**Lecturer.** A silica film grows on silicon at 600 K. Oxygen ions of charge $-ze$, with $z=2$, migrate inward through the oxide, and electrons tunnel outward from the silicon to form these ions at the outer surface. Here is the problem.

> **Problem.** Find the thickness at which growth passes from ion-limited to tunnelling-limited. Then find the voltage across the oxide and the growth rate at 2.0 nm and at 2.7 nm, and the time needed to grow from 2.7 nm to 3.0 nm. Treat films at least 1.0 nm thick.

All parameters in this table are assumed values of a model oxide.

| Quantity | Assumed value |
|---|---|
| voltage $V_M$ at which the net electron flux vanishes | 1.0 V |
| tunnelling prefactor $J_0$ | 10²⁴ cm⁻² s⁻¹ |
| tunnelling decay length $L$ | 0.10 nm |
| ion hop length $a$ | 0.30 nm |
| mobile ion concentration $c$ | 10¹⁷ cm⁻³ |
| attempt frequency $\nu$ in each direction | 10¹³ s⁻¹ |
| hop barrier $W$ at zero field | 1.25 eV |
| oxide volume $\Omega$ added per arriving ion | 0.023 nm³ |

Conventions: $e>0$, $k$ is Boltzmann's constant, and $V$ is the potential of the silicon minus that of the outer surface. $J_i$ counts ions moving inward and $J_e$ counts net electrons moving outward, both per area and time.

The premises are a uniform ion concentration, fixed charge that compensates the ions so that the field is $V/x$, and growth by these ions alone. The forward tunnelling flux does not depend on $V$, and the surface levels keep $V_M$ constant.

**Student.** Two fluxes in opposite directions. Why should they be tied together at all?

**Lecturer.** Because both carry negative charge. If more charge goes out with the electrons than comes back with the ions, the surface becomes more negative and $V$ rises. I neglect the small charge needed to change $V$ as the film thickens. The balance is then

$$zJ_i=J_e .$$

**Student.** Fine. But where does the electron flux come from?

**Lecturer.** The forward flux is $J_0e^{-x/L}$. Moving one electron from the silicon to the surface changes the free energy by $-e(V_M-V)$. Detailed balance therefore makes the reverse flux smaller than the forward one by the factor $e^{-e(V_M-V)/kT}$ when $V<V_M$. The difference is

$$J_e=J_0e^{-x/L}\left[1-e^{-e(V_M-V)/kT}\right].$$

For the ions, take lattice planes a distance $a$ apart, each holding $ca$ ions per area. An inward hop lowers the ion's energy by $zeaV/x$. With the barrier top midway, the inward barrier falls by half of this and the outward barrier rises by half. Subtracting the two hop fluxes gives

$$J_i(V,x)=K\sinh\!\left(\frac{zeaV}{2xkT}\right),\qquad K=2ca\nu\,e^{-W/kT}.$$

**Student.** Then I can solve for $V$ at once. I divide the balance by $J_0e^{-x/L}$ and take the logarithm:

$$V=V_M+\frac{kT}{e}\ln\!\left[1-\frac{zJ_i(V,x)\,e^{x/L}}{J_0}\right].$$

I put $J_i(V_M,x)$ on the right and I'm done.

**Lecturer.** Try it. Define the ratio of the two fluxes that you would compare,

$$r(x)=\frac{zJ_i(V_M,x)\,e^{x/L}}{J_0}=\frac{zK}{J_0}\,e^{x/L}\sinh\frac{x_1}{x},\qquad x_1=\frac{zeaV_M}{2kT}.$$

The numbers are $kT/e=$ 51.7 mV, $K=$ 1.90 × 10¹² cm⁻² s⁻¹ and $x_1=$ 5.80 nm. They give $r=$ 0.0167 at 2.0 nm and $r=$ 8.55 at 2.7 nm.

**Student.** At the second thickness the logarithm has a negative argument. So the formula breaks down?

**Lecturer.** Your substitution breaks down. The formula is implicit: the flux on its right side belongs to the actual $V$. Look at the balance between $V=0$ and $V=V_M$. The ion side $zJ_i$ starts at zero and rises with $V$. The electron side starts positive and falls to zero at $V_M$. They cross once, whatever the value of $r$, so there is one solution with $0<V<V_M$.

That solution obeys two ceilings. Since $V<V_M$ and $J_i$ rises with $V$, we have $J_i<J_i(V_M,x)$. Since the bracket in $J_e$ is less than one, we also have $J_i<J_0e^{-x/L}/z$. Together,

$$J_i<\min\!\left[J_i(V_M,x),\ \frac{J_0e^{-x/L}}{z}\right].$$

The ceilings are equal where $r=1$. That defines the crossover thickness $x_c$.

**Student.** I object to calling the thin side ion-limited. Your hyperbolic sine blows up as $x\to0$. Couldn't the ion ceiling be the higher one in a very thin film too?

**Lecturer.** For this flux law it could, which is why the problem states a smallest thickness. Let us check that range. With $u=x_1/x$,

$$\frac{d\ln r}{dx}=\frac1L-\frac{u\coth u}{x}.$$

The function $u\coth u$ rises with $u$, because its derivative is $(\sinh 2u-2u)/(2\sinh^2u)>0$. As $x$ grows, $u$ falls, so $(u\coth u)/x$ falls as well. If the slope of $\ln r$ is positive at the smallest thickness, it stays positive for every larger one.

At 1.0 nm the product $L(u\coth u)/x$ is 0.580, which is below one, so the slope is positive. There $r=$ 1.38 × 10⁻⁵, also below one. From that thickness upward, $r$ rises steadily and passes one a single time.

**Student.** And your two values of $r$ put the passage between 2.0 nm and 2.7 nm. So I solve

$$\ln\frac{zK}{J_0}+\frac{x_c}{L}+\ln\sinh\frac{x_1}{x_c}=0 .$$

**Lecturer.** The numerical root is

**$x_c=$ 2.46 nm.**

Check it with units: $zJ_i(V_M,x_c)=$ 1.98 × 10¹³ cm⁻² s⁻¹, and $J_0e^{-x_c/L}=$ 1.98 × 10¹³ cm⁻² s⁻¹.

**Student.** So right at $x_c$ the film grows at this common ceiling?

**Lecturer.** No, both inequalities are strict. Solving the full balance at $x_c$ gives $V=$ 0.914 V, and the flux is 0.812 of the common ceiling. The crossover is a smooth change between two limits.

Oxide thickness $x$ runs from 2.0 nm to 3.0 nm in the plot of the ion flux and its two ceilings, with the temperature held at 600 K, $V_M$ at 1.0 V and the other parameters at their values in the table. The flux from the full balance follows the ion ceiling in the thinner films, bends away below both ceilings around $x_c$, and then follows the tunnelling ceiling down.

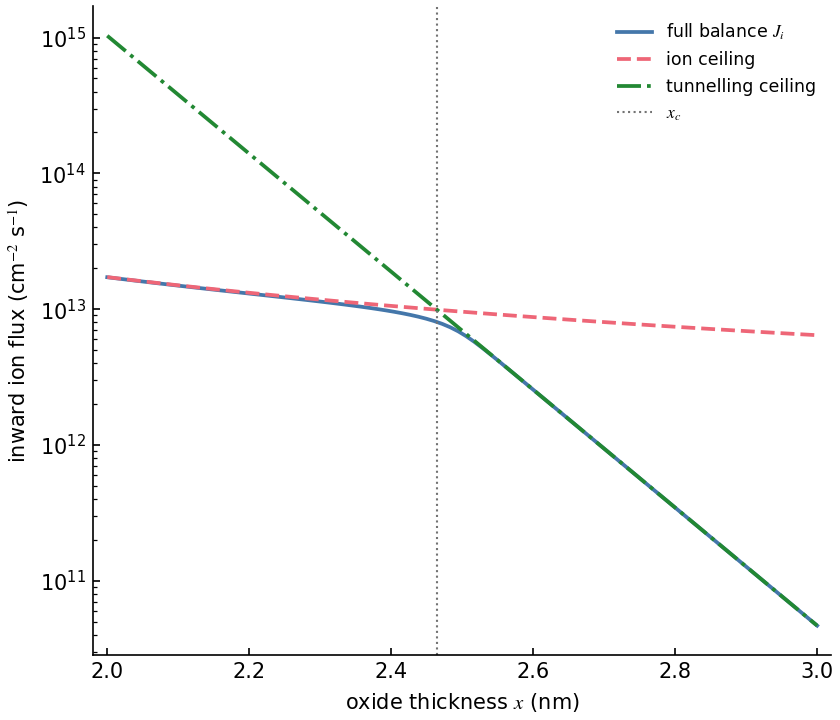

**Student.** Then do the thin film for me. How near is "near $V_M$"?

**Lecturer.** For $r<1$ we can bound it. Since $J_i(V,x)<J_i(V_M,x)$, the logarithm in the implicit formula is larger than $\ln(1-r)$. Hence

$$V_M+\frac{kT}{e}\ln(1-r)<V<V_M .$$

At 2.0 nm the lower bound lies 0.8716 mV below $V_M$. The numerical solution of the balance lies 0.8694 mV below it. The voltage is $V=$ 0.9991 V.

Each arriving ion adds a volume $\Omega$, so $dx/dt=\Omega J_i$. With $J_i=$ 1.72 × 10¹³ cm⁻² s⁻¹, the growth rate is **0.00395 nm/s**.

**Student.** Now the thick film, where my logarithm failed. I'd guess that $V$ is still close to $V_M$, since the electrons want it there.

**Lecturer.** The electrons cannot deliver enough charge to hold it there. The voltage falls until the ions ask for no more than tunnelling supplies. If we set the bracket in $J_e$ to one, the balance becomes $zJ_i=J_0e^{-x/L}$, and inverting the hyperbolic sine gives

$$V\simeq\frac{2xkT}{zea}\,\operatorname{arsinh}\!\left(\frac{J_0e^{-x/L}}{zK}\right).$$

At 2.7 nm this is 0.222 V. The full balance gives **$V=$ 0.222 V**, and the term dropped from the bracket is $e^{-e(V_M-V)/kT}=$ 2.9 × 10⁻⁷. The ion flux is 9.40 × 10¹¹ cm⁻² s⁻¹, so the growth rate is **2.16 × 10⁻⁴ nm/s**.

**Student.** You've shown that the dropped term is small at one thickness. The last question covers a whole interval.

**Lecturer.** Then let us follow $V$ as $x$ increases. Write the balance as

$$\frac{zJ_i(V,x)e^{x/L}}{J_0}=1-e^{-e(V_M-V)/kT}.$$

At fixed $V$, the logarithmic slope of the left side in $x$ has the form found for $r$, with $u$ replaced by $uV/V_M$. This is smaller than $u$, so the slope is again positive. The left side rises with $x$ at fixed $V$, while the right side does not change. Their crossing therefore moves to lower $V$, and the dropped term shrinks throughout the interval.

**Student.** So I may integrate the ceiling?

**Lecturer.** Yes, and you get a strict lower bound on the time. From $dx/dt<\Omega J_0e^{-x/L}/z$, growth from $x_B$ to $x_C$ takes longer than

$$t_0=\frac{z}{\Omega J_0}\int_{x_B}^{x_C}e^{x/L}\,dx=\frac{zL}{\Omega J_0}\left(e^{x_C/L}-e^{x_B/L}\right).$$

The units work out: $\Omega J_0$ is a volume times a number per area and time, hence a speed, and $L$ divided by a speed is a time. With $x_B=$ 2.7 nm and $x_C=$ 3.0 nm,

**$t_0=$ 8830 s.**

The true rate is at least the ceiling times $1-\delta$, where $\delta=$ 2.9 × 10⁻⁷ is the dropped term at $x_B$. The true time thus lies between $t_0$ and $t_0/(1-\delta)$.

**Student.** Let me collect the results, then. The ion ceiling is $J_i(V_M,x)$ and the tunnelling ceiling is $J_0e^{-x/L}/z$, with all fluxes in cm⁻² s⁻¹.

| $x$ (nm) | $V$ (V) | $J_i$ | Ion ceiling | Tunnelling ceiling |
|---|---|---|---|---|
| 2.0 | 0.999 | 1.72 × 10¹³ | 1.72 × 10¹³ | 1.03 × 10¹⁵ |
| 2.46 | 0.914 | 8.05 × 10¹² | 9.91 × 10¹² | 9.91 × 10¹² |
| 2.7 | 0.222 | 9.40 × 10¹¹ | 8.03 × 10¹² | 9.40 × 10¹¹ |

**Lecturer.** In the first row the ion ceiling is the lower one, and in the last row the tunnelling ceiling is. Between them, at $x_c$, the two ceilings meet and the flux lies below both.